# Where does the quadratic Stark shift of a donor's contact hyperfine coupling come from?

**Question.** I model a donor electron in silicon by an isotropic, one-valley 1s envelope and apply a weak uniform electric field $F$. To first order the field mixes in p-type functions, and these vanish at the nucleus. The contact coupling $A$ depends on the electron density at the nucleus, so what produces a shift proportional to $F^2$, and what is its coefficient? I would like to see every step, including normalisation, and then a number for an arsenic donor whose effective radius is contracted.

---

**Answer.** The shift has two sources: the s-type part of the second-order wave function, and the loss of 1s density that pays for the p-type admixture. Together they give

$$
\frac{\delta A}{A}=-\frac{31}{2}\left[\frac{eFa^*}{2\,\mathrm{Ry}^*}\right]^2 .
$$

## Premises and units

1. The envelope $\psi$ has an isotropic mass $m^*$ and moves in a Coulomb potential screened by a constant relative permittivity $\varepsilon$. The electron has charge $-e$, and the field $F$ inside the crystal points along $+z$:

$$
H=-\frac{\hbar^2}{2m^*}\nabla^2-\frac{e^2}{4\pi\varepsilon_0\varepsilon r}+eFz .
$$

2. The contact coupling is $A=K|\psi(0)|^2$ with $\psi$ normalised. The factor $K$ contains the magnetic moments and the Bloch density at the nucleus, and it is taken to be independent of $F$.

3. The potential $eFz$ is unbounded below, so "the donor state in the field" means here the power series in $F$ that starts from the 1s state. I keep terms through $F^2$.

The effective radius and Rydberg energy are

$$
a^*=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^*e^2},\qquad
\mathrm{Ry}^*=\frac{e^2}{8\pi\varepsilon_0\varepsilon a^*}.
$$

Measure lengths in $a^*$ and energies in $2\,\mathrm{Ry}^*$, with $\rho=r/a^*$ and $\zeta=z/a^*=\rho\cos\theta$. Then

$$
h=h_0+\eta\zeta,\qquad h_0=-\tfrac12\nabla^2-\frac1\rho,\qquad
\eta=\frac{eFa^*}{2\,\mathrm{Ry}^*}.
$$

The unperturbed state is $\phi_0=e^{-\rho}/\sqrt\pi$ with energy $\epsilon_0=-1/2$. Averages $\langle\cdots\rangle$ are taken in this state. For powers of $\rho$,

$$
\langle\rho^n\rangle=4\int_0^\infty\rho^{n+2}e^{-2\rho}\,d\rho=\frac{(n+2)!}{2^{n+1}},
$$

so $\langle\rho^2\rangle=3$, $\langle\rho^3\rangle=15/2$ and $\langle\rho^4\rangle=45/2$.

## What has to be computed

Write $\phi=\phi_0+\eta\phi_1+\eta^2\phi_2+\dots$ and $\epsilon=\epsilon_0+\eta\epsilon_1+\eta^2\epsilon_2+\dots$. The Hamiltonian is real, so the functions can be chosen real. Since $\zeta$ is odd under inversion and $\phi_0^2$ is even, $\epsilon_1=\langle\zeta\rangle=0$. Collecting powers of $\eta$ gives

$$
(h_0-\epsilon_0)\phi_1=-\zeta\phi_0,\qquad
(h_0-\epsilon_0)\phi_2=-\zeta\phi_1+\epsilon_2\phi_0 .
$$

Normalisation through second order requires

$$
\langle\phi_0|\phi_1\rangle=0,\qquad
2\langle\phi_0|\phi_2\rangle+\langle\phi_1|\phi_1\rangle=0 .
$$

The density at the nucleus is

$$
\phi(0)^2=\phi_0(0)^2+2\eta\,\phi_0(0)\phi_1(0)
+\eta^2\left[\phi_1(0)^2+2\phi_0(0)\phi_2(0)\right]+\dots
$$

If $\phi_1(0)=0$, which the next section shows, the relative shift through second order is

$$
\frac{\delta A}{A}=2\eta^2\,\frac{\phi_2(0)}{\phi_0(0)} .
$$

The task is therefore to find $\phi_2$ at one point, with its normalisation fixed.

It helps to write each correction as a function times $\phi_0$. Because $\nabla\phi_0=-\hat{\boldsymbol\rho}\,\phi_0$ and $h_0\phi_0=\epsilon_0\phi_0$, the product rule gives

$$
(h_0-\epsilon_0)(g\phi_0)=\phi_0\left[-\tfrac12\nabla^2g+\frac{\partial g}{\partial\rho}\right].
$$

The Coulomb potential has dropped out, and polynomials become suitable trial functions.

## First order

Let $\phi_1=f\phi_0$ with $f=-(\alpha\rho+\beta\rho^2)\cos\theta$. From

$$
\nabla^2(\rho^n\cos\theta)=[n(n+1)-2]\rho^{n-2}\cos\theta
$$

the first-order equation becomes

$$
(2\beta-\alpha-2\beta\rho)\cos\theta=-\rho\cos\theta .
$$

Hence $\beta=1/2$ and $\alpha=1$:

$$
\phi_1=-\left(\rho+\frac{\rho^2}{2}\right)\cos\theta\;\phi_0 .
$$

Two square-integrable solutions can differ by a multiple of the nondegenerate state $\phi_0$. The condition $\langle\phi_0|\phi_1\rangle=0$ removes that freedom, and the solution above satisfies it by parity. It also vanishes at the nucleus, as claimed.

The angular average of $\cos^2\theta$ is $1/3$. The second-order energy and the weight of the admixture follow:

$$
\epsilon_2=\langle\phi_0|\zeta|\phi_1\rangle
=-\frac13\left\langle\rho^2+\frac{\rho^3}{2}\right\rangle=-\frac94,
$$

$$
\langle\phi_1|\phi_1\rangle
=\frac13\left\langle\rho^2+\rho^3+\frac{\rho^4}{4}\right\rangle
=\frac13\left(3+\frac{15}{2}+\frac{45}{8}\right)=\frac{43}{8}.
$$

## Second order

Set $\phi_2=g\phi_0$. The second-order equation is then

$$
-\tfrac12\nabla^2g+\frac{\partial g}{\partial\rho}
=-\frac94+\left(\rho^2+\frac{\rho^3}{2}\right)\cos^2\theta .
$$

With $P_2=(3\cos^2\theta-1)/2$ we have $\cos^2\theta=1/3+2P_2/3$. The source thus contains an s-part and a d-part, and $g=g_s(\rho)+g_d(\rho)P_2$.

**The d-part.** It obeys

$$
-\frac12\left(g_d''+\frac2\rho g_d'-\frac6{\rho^2}g_d\right)+g_d'
=\frac{2\rho^2}{3}+\frac{\rho^3}{3}.
$$

Insert $g_d=a\rho^4+b\rho^3+c\rho^2$. Matching powers gives $4a=1/3$, $3b-7a=2/3$ and $2c-3b=0$, so

$$
g_d=\frac{\rho^4}{12}+\frac{5\rho^3}{12}+\frac{5\rho^2}{8}.
$$

This vanishes at the nucleus and contributes nothing to the contact density at order $F^2$.

**The s-part.** Let $w=g_s'$. Then

$$
-\frac12w'-\frac{w}{\rho}+w=-\frac94+\frac{\rho^2}{3}+\frac{\rho^3}{6}.
$$

Try $w=a\rho^3+b\rho^2+c\rho$, with new coefficients. The powers $\rho^3$, $\rho^2$, $\rho$ and $\rho^0$ require, in turn,

$$
a=\frac16,\qquad b-\frac52a=\frac13,\qquad c-2b=0,\qquad -\frac32c=-\frac94 .
$$

The first three give $b=3/4$ and $c=3/2$, and the fourth is then satisfied. This agreement confirms the value of $\epsilon_2$. Integration yields

$$
g_s=\frac{\rho^4}{24}+\frac{\rho^3}{4}+\frac{3\rho^2}{4}+C .
$$

The constant $C=\phi_2(0)/\phi_0(0)$ is the quantity we need. The differential equation leaves it free, because adding a multiple of $\phi_0$ to $\phi_2$ changes neither side.

## Normalisation fixes the coefficient

The d-part is orthogonal to $\phi_0$, so

$$
\langle\phi_0|\phi_2\rangle=\langle g_s\rangle
=C+\frac{1}{24}\cdot\frac{45}{2}+\frac14\cdot\frac{15}{2}+\frac34\cdot3
=C+\frac{81}{16}.
$$

The normalisation condition becomes

$$
2C+\frac{81}{8}+\frac{43}{8}=0\quad\Longrightarrow\quad C=-\frac{31}{4}.
$$

Therefore

$$
\boxed{\frac{\delta A}{A}=2C\eta^2=-\frac{31}{2}\left[\frac{eFa^*}{2\,\mathrm{Ry}^*}\right]^2}
$$

The two sources can be separated. If $\phi_2$ is made orthogonal to $\phi_0$, its constant is $-81/16$, and it changes the density by $-\frac{81}{8}\eta^2$. Division by the squared norm $1+\frac{43}{8}\eta^2$ then contributes $-\frac{43}{8}\eta^2$. Both terms are negative, and their sum is $-\frac{31}{2}\eta^2$.

## A second route to the same coefficient

The term $-81/8$ can be obtained without solving for $\phi_2$. Define

$$
\chi=\frac{q}{\pi}\phi_0,\qquad q=\rho+\ln\rho-\frac{1}{2\rho}-\bar q,
$$

where the constant $\bar q$ makes $\langle q\rangle=0$. Here $q'=1+1/\rho+1/(2\rho^2)$. Substitution into the product formula gives, for $\rho>0$,

$$
(h_0-\epsilon_0)\chi=\frac{\phi_0}{\pi}.
$$

Let $\phi_\perp$ be the second-order function made orthogonal to $\phi_0$. Apply Green's theorem outside a sphere of radius $s$ around the nucleus:

$$
\int_{\rho>s}\left[\chi(h_0-\epsilon_0)\phi_\perp-\phi_\perp(h_0-\epsilon_0)\chi\right]d^3\rho
=\frac12\oint_{\rho=s}\left(\chi\,\partial_\rho\phi_\perp-\phi_\perp\,\partial_\rho\chi\right)dS .
$$

Near the nucleus $\chi\simeq-\phi_0(0)/(2\pi\rho)$. As $s\to0$ the first surface term vanishes, because the area falls as $s^2$ while $\chi$ grows as $1/s$. The second tends to $-\phi_0(0)\phi_\perp(0)$. On the left, $\langle\phi_\perp|\phi_0\rangle=0$ and $\langle\chi|\phi_0\rangle=0$ leave $-\langle\chi|\zeta|\phi_1\rangle$. So

$$
\phi_0(0)\phi_\perp(0)=\langle\chi|\zeta|\phi_1\rangle .
$$

Since $\phi_0(0)^2=1/\pi$, the relative density change from $\phi_\perp$ is

$$
2\eta^2\frac{\phi_\perp(0)}{\phi_0(0)}=-2\eta^2\langle qW\rangle,\qquad
W=\frac13\left(\rho^2+\frac{\rho^3}{2}\right).
$$

Here $\langle W\rangle=9/4$. The parts of $q$ without the logarithm have mean $\langle\rho-1/(2\rho)\rangle=1$, and they contribute

$$
\langle\rho W\rangle-\left\langle\frac{W}{2\rho}\right\rangle-\langle W\rangle
=\frac{25}{4}-\frac12-\frac94=\frac72 .
$$

For the logarithm, differentiate $\langle\rho^n\rangle=\Gamma(n+3)/2^{n+1}$ with respect to $n$. The recurrence of the digamma function then gives

$$
\frac{\langle\rho^n\ln\rho\rangle}{\langle\rho^n\rangle}-\langle\ln\rho\rangle=\sum_{k=3}^{n+2}\frac1k ,
$$

which is $7/12$ for $n=2$ and $47/60$ for $n=3$. The logarithmic contribution is

$$
\frac13\left(3\cdot\frac7{12}+\frac{15}{4}\cdot\frac{47}{60}\right)=\frac{25}{16}.
$$

Hence $\langle qW\rangle=7/2+25/16=81/16$, and the density change is $-\frac{81}{8}\eta^2$. Adding the normalisation loss $-\frac{43}{8}\eta^2$ reproduces $-\frac{31}{2}\eta^2$.

## How a contracted radius enters

Model the contraction by a larger mass parameter $m^*$ in the same screened Coulomb potential. The state remains hydrogenic, so the derivation applies with the contracted $a^*$. Inserting $2\,\mathrm{Ry}^*=e^2/(4\pi\varepsilon_0\varepsilon a^*)$ gives

$$
\eta=\frac{4\pi\varepsilon_0\varepsilon\,a^{*2}F}{e},\qquad
\frac{\delta A}{A}=-\frac{31}{2}\left(\frac{4\pi\varepsilon_0\varepsilon}{e}\right)^2a^{*4}F^2 .
$$

At fixed permittivity and field the relative shift scales as $a^{*4}$. One factor $a^{*2}$ in the shift comes from the squared dipole energy, and the other from the squared energy scale $2\,\mathrm{Ry}^*$ in the denominator.

## Numerical illustration: a model arsenic donor in silicon

Take the static dielectric constant of silicon, $\varepsilon=$ 11.7 (300 K, compiled value, Ioffe Institute), as the constant of the model. Represent arsenic by an assumed contracted radius $a^*=$ 1.2 nm and an assumed zero-field coupling $A/h=$ 200 MHz. The field is 10⁶ V/m.

The energy scale is

$$
\mathrm{Ry}^*=\frac{e^2}{8\pi\varepsilon_0\varepsilon a^*},
$$

which evaluates to 51.3 meV. The corresponding mass parameter is 0.516 electron masses. The dimensionless field is $\eta=$ 0.0117, and the boxed result gives

- relative shift $\delta A/A=$ −0.00212;
- frequency shift $\delta A/h=$ −424 kHz;
- quadratic coefficient $(\delta A/A)/F^2=$ −2.12 × 10⁻¹⁵ m²/V².

To see the effect of the contraction, compare with an uncontracted model donor of assumed mass 0.3 electron masses and the same permittivity. Its radius is 2.06 nm, and its relative shift in the same field is −0.0186. The contraction multiplies the relative shift by $(a^*/a_{\rm ref}^*)^4=$ 0.114, where $a_{\rm ref}^*$ is the uncontracted radius. These shifts belong to the model with its assumed radius, masses and coupling.

All three curves fall ever more steeply as the radius grows, because each follows $a^{*4}$. They show the relative shift and its two parts, the density change from $\phi_\perp$ and the normalisation loss, against $a^*$ at a fixed field of 10⁶ V/m and $\varepsilon=$ 11.7. The vertical lines mark the contracted radius and $a_{\rm ref}^*$.

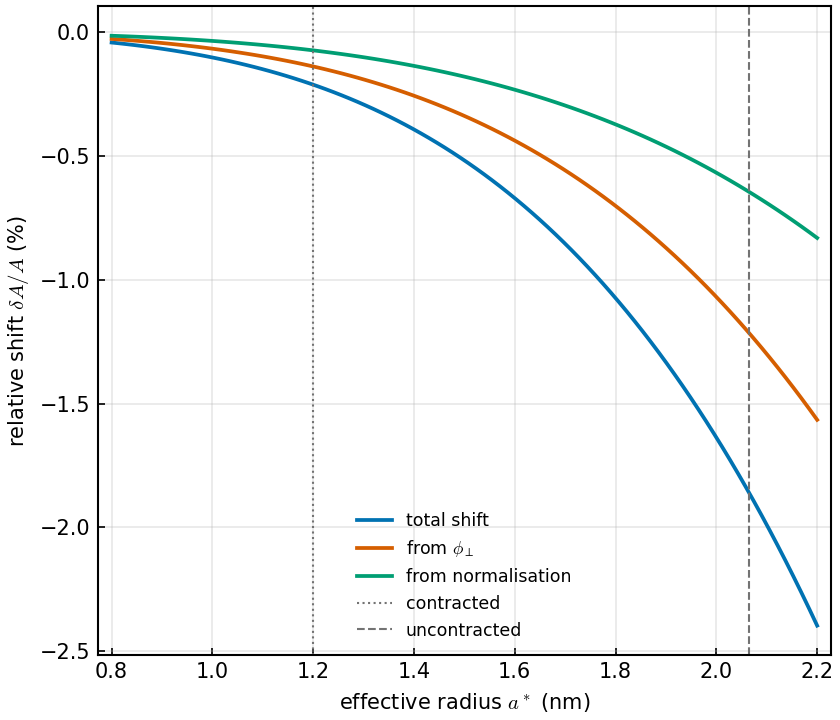

